# Metropolis–Hastings acceptance and the stationarity of $|\Psi|^2$

## 1. Premises and conventions

A *walker* is a configuration $R=(\mathbf r_1,\dots,\mathbf r_N)$ of $N$ electrons that changes in random steps. Spin labels are held fixed, $\int dR$ runs over all $3N$ coordinates, and in an arrow $R\to R'$ the starting point stands on the left. We seek a rule for the steps under which a walker distributed as $|\Psi|^2$ stays so distributed. There are four premises.

1. **Weight.** The wave function $\Psi$, real or complex, is fixed during the walk. The weight $w(R)=|\Psi(R)|^2$ is finite everywhere, and $Z=\int w\,dR$ satisfies $0<Z<\infty$. The target density is $p=w/Z$. The value of $Z$ need not be known.
2. **Proposal.** From $R$, a candidate $R'$ is drawn from a density $T(R\to R')\ge 0$ with $\int T(R\to R')\,dR'=1$. This density does not depend on the earlier path, and it need not be symmetric.
3. **Decision.** A fresh random number $\xi$, uniform on $[0,1)$, is drawn. If $\xi<A(R\to R')$, where $0\le A\le1$, the walker moves to $R'$. Otherwise it stays, and $R$ counts again as the next configuration.
4. **Integration.** All functions are measurable, so Tonelli's theorem lets us reorder integrals of non-negative integrands. An identity containing a delta function is meant to hold after integration against bounded functions.

On a finite set of configurations, the same steps apply with sums for integrals and Kronecker deltas for delta functions. The unknown in either case is the acceptance probability $A$.

## 2. One step of the walk

> **Predict.** In how many ways can a step end at a given point $R'$? Write one term for each.

There are two: an accepted proposal arrives at $R'$, or the walker was already there and its proposal was rejected. The probability that a step starting at $R$ is accepted is

$$a(R)=\int T(R\to R')\,A(R\to R')\,dR'. \tag{1}$$

The *kernel* $P$, the probability density of the next configuration given the present one, is therefore

$$P(R\to R')=T(R\to R')A(R\to R')+[1-a(R)]\,\delta(R'-R). \tag{2}$$

Integration over $R'$ gives $a+(1-a)=1$, so the kernel conserves probability.

If the walker has density $\rho_n$ after $n$ steps, its next density is $\rho_{n+1}(R')=\int\rho_n(R)P(R\to R')\,dR$, which we abbreviate as $\rho_{n+1}=\rho_nP$. Insert (2), integrate out the delta function, and write $a(R')$ with (1):

$$\begin{aligned}\rho_{n+1}(R')-\rho_n(R')=\int\big[&\rho_n(R)\,T(R\to R')A(R\to R')\\&-\rho_n(R')\,T(R'\to R)A(R'\to R)\big]\,dR.\end{aligned} \tag{3}$$

The change at $R'$ is the inflow minus the outflow. The density $p$ is called *stationary*, or *invariant*, if $pP=p$.

## 3. Detailed balance

> **Predict.** Stationarity requires the integral in (3) to vanish for $\rho_n=p$. What stronger condition would ensure this without any integration?

Make the integrand vanish for each pair of points. With the accepted flux defined as

$$J(R\to R')=p(R)\,T(R\to R')\,A(R\to R'),$$

the condition is

$$J(R\to R')=J(R'\to R). \tag{4}$$

The rejection term of (2), multiplied by $p(R)$, is $p(R)[1-a(R)]\delta(R'-R)$. It is symmetric in $R$ and $R'$, because the delta function sets them equal. Hence (4) is equivalent to

$$p(R)\,P(R\to R')=p(R')\,P(R'\to R). \tag{5}$$

This is *detailed balance*, and a kernel that obeys it is called *reversible*. For any kernel that conserves probability, integrating (5) over $R$ gives

$$\int p(R)P(R\to R')\,dR=p(R')\int P(R'\to R)\,dR=p(R'). \tag{6}$$

Reversibility thus implies invariance. Section 7 shows that the converse is false.

## 4. Solving for the acceptance

Fix a pair of configurations and set

$$X=w(R)\,T(R\to R'),\qquad Y=w(R')\,T(R'\to R).$$

Write $A$ for the forward acceptance and $A'$ for the backward one. Condition (4) reads $XA/Z=YA'/Z$. The normalisation cancels and leaves

$$XA=YA'.$$

> **Predict.** This is one equation for two unknowns, each between 0 and 1. How large can the common value of the two sides be?

Since $A\le1$, the common value is at most $X$. Since $A'\le1$, it is at most $Y$. It therefore cannot exceed $\min(X,Y)$. Choosing this largest value and dividing by $X>0$ gives the **Metropolis–Hastings acceptance**

$$\boxed{A(R\to R')=\min\left[1,\ \frac{|\Psi(R')|^2\,T(R'\to R)}{|\Psi(R)|^2\,T(R\to R')}\right].} \tag{7}$$

We must check that the same formula works in both directions. For $Y\ge X>0$ it gives $A=1$ and $A'=X/Y$, so both sides equal $X$. For $X>Y>0$ it gives $A=Y/X$ and $A'=1$, so both sides equal $Y$.

Where the denominator in (7) vanishes, we define the acceptance to be 1. If $X=0$ and $Y>0$, then $XA=0$, while (7) gives $A'=0$, so both sides vanish. The case $Y=0$, $X>0$ follows by exchanging the points, and for $X=Y=0$ both sides are zero. In every case,

$$J(R\to R')=\frac1Z\min\big[w(R)T(R\to R'),\ w(R')T(R'\to R)\big], \tag{8}$$

which is symmetric under exchange of $R$ and $R'$. Detailed balance holds.

Three consequences follow. First, the bound $XA\le\min(X,Y)$ shows that, for a given proposal, no rule obeying (4) has a larger accepted flux than (7). Second, a walker at a point with $w>0$ rejects any proposal that lands on a node of $\Psi$, and any proposal whose reverse has zero density. Third, for a symmetric proposal the factors $T$ cancel:

$$A(R\to R')=\min\left[1,\ \frac{|\Psi(R')|^2}{|\Psi(R)|^2}\right]. \tag{9}$$

> **Predict.** Take a model with two sites, $\alpha$ and $\beta$, of assumed equal weight. Assume that $\alpha\to\beta$ is proposed with probability $1/2$ and $\beta\to\alpha$ with probability $1/4$, the remaining proposals being to stay. Does rule (9) preserve the distribution $(1/2,1/2)$?

It does not. With equal weights, (9) accepts every proposal. After one step, site $\alpha$ has probability $\frac12\cdot\frac12+\frac12\cdot\frac14=\frac38$. Rule (7) instead accepts $\alpha\to\beta$ with probability $1/2$ and $\beta\to\alpha$ with probability 1. Each hop then occurs with probability $1/4$, and $(1/2,1/2)$ is preserved. The ratio of proposal densities removes the preference built into $T$.

## 5. What stationarity gives

Equations (8) and (6) establish $pP=p$. If the initial configuration has density $p$, induction gives $\rho_n=p$ for every $n$. For any function $f$ with $\int p\,|f|\,dR<\infty$, linearity of the expectation $\mathbb E$ then yields

$$\mathbb E\left[\frac1M\sum_{n=1}^{M}f(R_n)\right]=\frac{\int|\Psi|^2f\,dR}{\int|\Psi|^2\,dR}. \tag{10}$$

Here $R_n$ is the configuration after step $n$, and $M$ is a fixed number of steps. Independence of the $R_n$ was not used, so correlations between steps do not bias this average.

Replacing $\Psi$ by $C\Psi$, with a nonzero complex constant $C$, multiplies the numerator and denominator of (7) by $|C|^2$. The kernel is unchanged. The walk therefore gives the normalised average (10) without an evaluation of $Z$.

Equation (10) uses a stationary start as a premise. Detailed balance does not by itself imply convergence from another start: the rule $A=0$ satisfies (4) and leaves every initial density as it is.

> **Predict.** Suppose you record a configuration after each accepted move and record nothing after a rejection. Which density do the recorded points have?

In the stationary walk, the density of accepted arrivals at $R'$ follows from (4) and (1):

$$\int J(R\to R')\,dR=\int J(R'\to R)\,dR=p(R')\,a(R').$$

Its integral is the mean acceptance $\bar A$. For $\bar A>0$, the density of the new configuration, given that the move was accepted, is

$$p_{\rm acc}(R)=\frac{p(R)\,a(R)}{\bar A},\qquad \bar A=\int p(R)\,a(R)\,dR. \tag{11}$$

This differs from $p$ unless $a$ is constant where $p>0$. The rejections supply the remainder $p(1-a)$, which together with $pa$ makes up $p$. That is why premise 3 counts a rejected step again.

## 6. Moving one electron at a time

Write $R=(\mathbf r_i,Q)$, where $Q$ collects the positions of all electrons except electron $i$. Propose a new $\mathbf r_i'$ from a normalised three-dimensional density $t_i(\mathbf r_i\to\mathbf r_i'|Q)$, keep $Q$ fixed, and accept with

$$A_i=\min\left[1,\ \frac{w(\mathbf r_i',Q)\,t_i(\mathbf r_i'\to\mathbf r_i|Q)}{w(\mathbf r_i,Q)\,t_i(\mathbf r_i\to\mathbf r_i'|Q)}\right].$$

The weight is still that of the full $N$-electron wave function. With $a_i=\int t_iA_i\,d^3r_i'$, the kernel is

$$P_i(R\to R')=\big[t_iA_i+(1-a_i)\,\delta(\mathbf r_i'-\mathbf r_i)\big]\,\delta(Q'-Q).$$

Multiply it by $p(R)$. At fixed $Q$, the first term in the bracket becomes the symmetric minimum of (8), with $t_i$ in place of $T$. The second is symmetric because of its delta function. The factor $\delta(Q'-Q)$ is symmetric and makes $Q$ the same in both directions. Thus each $P_i$ obeys (5), and by (6), $pP_i=p$.

An *ordered sweep* tries electrons $1,2,\dots,N$ in that fixed order, each from the configuration left by the preceding attempt. We write products of kernels so that the left factor acts first:

$$(P_1P_2)(R\to R')=\int P_1(R\to R'')\,P_2(R''\to R')\,dR''.$$

The sweep is $S=P_1P_2\cdots P_N$, and the sweep in the opposite order is $S^{\rm rev}=P_N\cdots P_2P_1$.

> **Predict.** Each factor of $S$ leaves $p$ invariant, and each is reversible. Which of these properties must the product inherit?

It inherits invariance. Reordering the integrals lets us apply the factors one at a time:

$$pS=(pP_1)P_2\cdots P_N=pP_2\cdots P_N=\dots=p. \tag{12}$$

To examine reversibility, follow a path $R\to R''\to R'$ through two kernels and use (5) for each in turn:

$$\begin{aligned}p(R)\,P_1(R\to R'')\,P_2(R''\to R')&=P_1(R''\to R)\,p(R'')\,P_2(R''\to R')\\&=p(R')\,P_2(R'\to R'')\,P_1(R''\to R).\end{aligned}$$

On the return path, $P_2$ acts first. Carrying $p$ through all $N$ factors in this way and integrating over the intermediate configurations gives

$$p(R)\,S(R\to R')=p(R')\,S^{\rm rev}(R'\to R). \tag{13}$$

The forward sweep is balanced by the *reversed* sweep. Comparison with (5) shows that $S$ is reversible if and only if $S=S^{\rm rev}$, apart from starting points of total probability zero under $p$. For two electrons, this means that $P_1$ and $P_2$ commute.

They do commute if $w$ is a product of one-electron weights and each proposal ignores the other electron, since each kernel then involves its own coordinate alone. If the acceptance of one electron depends on the position of the other, the order can matter.

## 7. A sweep that is invariant but not reversible

Take a model of two electrons with opposite spins, each on site 0 or site 1. List the configurations as $00,01,10,11$, with the first digit for electron 1. Assume a weight of 1 when the electrons share a site and 2 when they do not, so that

$$p=\tfrac16\,(1,\ 2,\ 2,\ 1).$$

Each proposal moves the chosen electron to the other site. This proposal is symmetric, so (9) applies: a move that separates the electrons is accepted with probability 1, and one that joins them with probability $1/2$. With rows for starting points and columns for end points,

$$P_1=\begin{pmatrix}0&0&1&0\\0&\frac12&0&\frac12\\\frac12&0&\frac12&0\\0&1&0&0\end{pmatrix},\qquad P_2=\begin{pmatrix}0&1&0&0\\\frac12&\frac12&0&0\\0&0&\frac12&\frac12\\0&0&1&0\end{pmatrix}.$$

> **Predict.** Can one sweep take $00$ to $10$? Can one sweep take $10$ to $00$?

The first is possible. Electron 1 moves with certainty, and the move of electron 2 is then rejected with probability $1/2$. The second is impossible. Electron 1 would have to move, producing $00$, after which electron 2 is certain to leave. The full product is

$$S=P_1P_2=\begin{pmatrix}0&0&\frac12&\frac12\\\frac14&\frac14&\frac12&0\\0&\frac12&\frac14&\frac14\\\frac12&\frac12&0&0\end{pmatrix}.$$

Multiplication gives $(1,2,2,1)\,S=(1,2,2,1)$, as (12) requires. Yet the flux from $00$ to $10$ is $\frac16\cdot\frac12=\frac1{12}$ and the reverse flux is zero, so (5) fails. Subtracting reverse from forward fluxes for the other pairs reveals a net flux of $1/12$ around the loop

$$00\to10\to11\to01\to00.$$

Each configuration receives as much as it loses. The distribution stays fixed while probability circulates.

> **Predict.** How could you combine sweeps to recover reversibility?

One way is to follow a forward sweep by a backward one. The sequence of factors in $SS^{\rm rev}$ is its own reverse, so the argument leading to (13) gives (5). Another is to choose $S$ or $S^{\rm rev}$ with equal probability. Adding (13) to its counterpart with the two sweeps exchanged shows that $\frac12(S+S^{\rm rev})$ obeys (5).

Neither change is needed for (10), which rests on invariance. Under premises 1–4, the acceptance (7) makes each single kernel reversible, and any fixed ordered sweep of such kernels leaves $|\Psi|^2/Z$ invariant, whether or not the sweep is reversible.

## 8. Numerical illustration: hydrogen with uniform box moves

Measure lengths in Bohr radii $a_0$, and take the nonrelativistic ground state of hydrogen with the nucleus fixed at the origin:

$$\Psi=e^{-r},\qquad Z=4\pi\int_0^\infty r^2e^{-2r}\,dr=\pi,\qquad p(\mathbf r)=\frac{e^{-2r}}{\pi}.$$

Propose $\mathbf r'=\mathbf r+\boldsymbol\Delta$, with the three components of $\boldsymbol\Delta$ independent and uniform on $[-h,h]$. Then $T=1/(2h)^3$ inside this cube and zero outside. The cube is unchanged by $\boldsymbol\Delta\to-\boldsymbol\Delta$, so (9) applies:

$$A(\mathbf r\to\mathbf r')=\min\left[1,\ e^{-2(r'-r)}\right].$$

With one electron, a sweep is a single reversible kernel. We take the half-width $h$ = 1.

### Balance for one pair of points

Choose two points on the positive $z$ axis, at $r$ = 0.4 and $r'$ = 1.1. Each lies inside the other's box.

| Move | $p$ at start ($a_0^{-3}$) | $T$ ($a_0^{-3}$) | $A$ | $J=pTA$ ($a_0^{-6}$) |
|---|---|---|---|---|
| outward | 0.143 | 0.125 | 0.247 | 0.00441 |
| inward | 0.0353 | 0.125 | 1 | 0.00441 |

The outward move starts from the higher density, and its lower acceptance makes the two fluxes equal.

### Stationarity at the nucleus

> **Predict.** Every proposed move to the nucleus is accepted. Why does the density there not grow?

Let $\langle\cdot\rangle$ denote the average over the cube, and let $\Delta=|\boldsymbol\Delta|$. Arrivals contribute the density $\langle p(\boldsymbol\Delta)\rangle=p(0)\langle e^{-2\Delta}\rangle$. A walker at the nucleus leaves with probability $a(0)=\langle e^{-2\Delta}\rangle$, so rejections contribute $p(0)[1-\langle e^{-2\Delta}\rangle]$. The two contributions sum to $p(0)$.

To evaluate such an average, split the cube into six pyramids with their apex at its centre. In one of them, put $\boldsymbol\Delta=h\tau(u,v,1)$ with $0\le\tau\le1$ and $-1\le u,v\le1$. The volume element is $h^3\tau^2\,d\tau\,du\,dv$. Six pyramids, four equivalent quadrants in $(u,v)$ and the cube's volume $8h^3$ give the prefactor $6\cdot4/8=3$:

$$\langle f(\Delta)\rangle=3\int_0^1\!\!\int_0^1\!\!\int_0^1\tau^2f(hs\tau)\,d\tau\,du\,dv,\qquad s=\sqrt{1+u^2+v^2}. \tag{14}$$

For $f=e^{-2\Delta}$, integration by parts in $\tau$ gives

$$a(0)=3\int_0^1\!\!\int_0^1K(2hs)\,du\,dv,\qquad K(c)=\frac{2-e^{-c}(2+2c+c^2)}{c^3}.$$

Quadrature yields $a(0)$ = 0.172. Of the density 0.3183 $a_0^{-3}$ at the nucleus after a step, arrivals supply 0.0549 $a_0^{-3}$ and rejections supply 0.2634 $a_0^{-3}$.

### The mean acceptance

Integrating (8) over both points gives

$$\bar A=\langle g(\Delta)\rangle,\qquad g(\Delta)=\int\min\big[p(\mathbf r),\ p(\mathbf r+\boldsymbol\Delta)\big]\,d^3r.$$

> **Predict.** The integrand compares two identical spherical clouds whose centres are a distance $\Delta$ apart. Where does the minimum switch from one to the other?

It switches on the plane midway between the centres. Since $p$ decreases with distance, the minimum on each side belongs to the cloud centred on the other side. Hence $g$ is twice the probability lying beyond a plane at distance $\Delta/2$ from the nucleus.

On a plane of fixed $z$, a ring has area $2\pi r\,dr$, where $r\ge|z|$ is the distance from the nucleus. The density of the coordinate $z$ is therefore

$$m(z)=2\int_{|z|}^\infty re^{-2r}\,dr=\tfrac12(1+2|z|)\,e^{-2|z|},$$

and

$$g(\Delta)=2\int_{\Delta/2}^\infty m(z)\,dz=\left(1+\frac\Delta2\right)e^{-\Delta}.$$

Insert this into (14) and integrate by parts in $\tau$:

$$\bar A=3\int_0^1\!\!\int_0^1G(hs)\,du\,dv,\qquad G(c)=\frac{5-e^{-c}\left(5+5c+\frac52c^2+\frac12c^3\right)}{c^3}.$$

Quadrature yields $\bar A$ = 0.573, which exceeds the acceptance at the nucleus. By (11), recording accepted moves alone would reduce the density there to the fraction $a(0)/\bar A$ = 0.301 of its target value, that is, to 0.0957 $a_0^{-3}$. Counting every step, rejections included, keeps it at $|\Psi(0)|^2/Z$ = 0.318 $a_0^{-3}$.

The acceptance at the nucleus, $a(0)$, lies below the mean acceptance $\bar A$ at every half-width $h$ in the plot, which is drawn for the same state $\Psi=e^{-r}$ and marks our choice $h$ = 1. Their ratio is the fraction of the target density at the nucleus that remains when only accepted moves are recorded. It approaches 1 for small boxes, where almost nothing is rejected, and falls as the box grows.

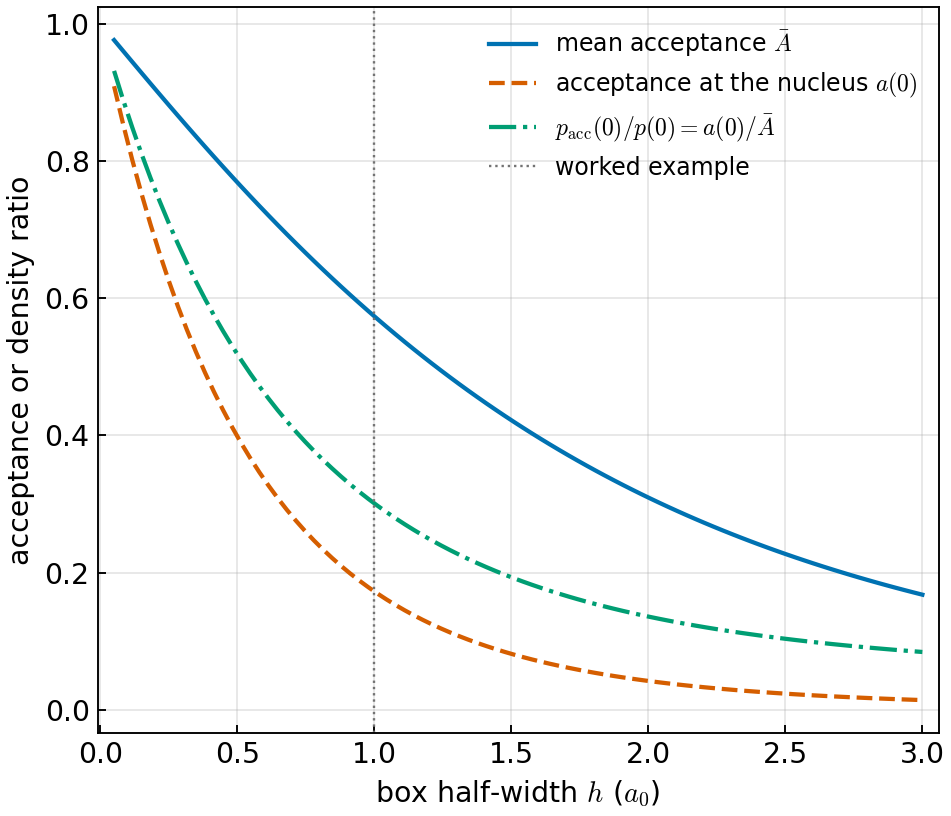

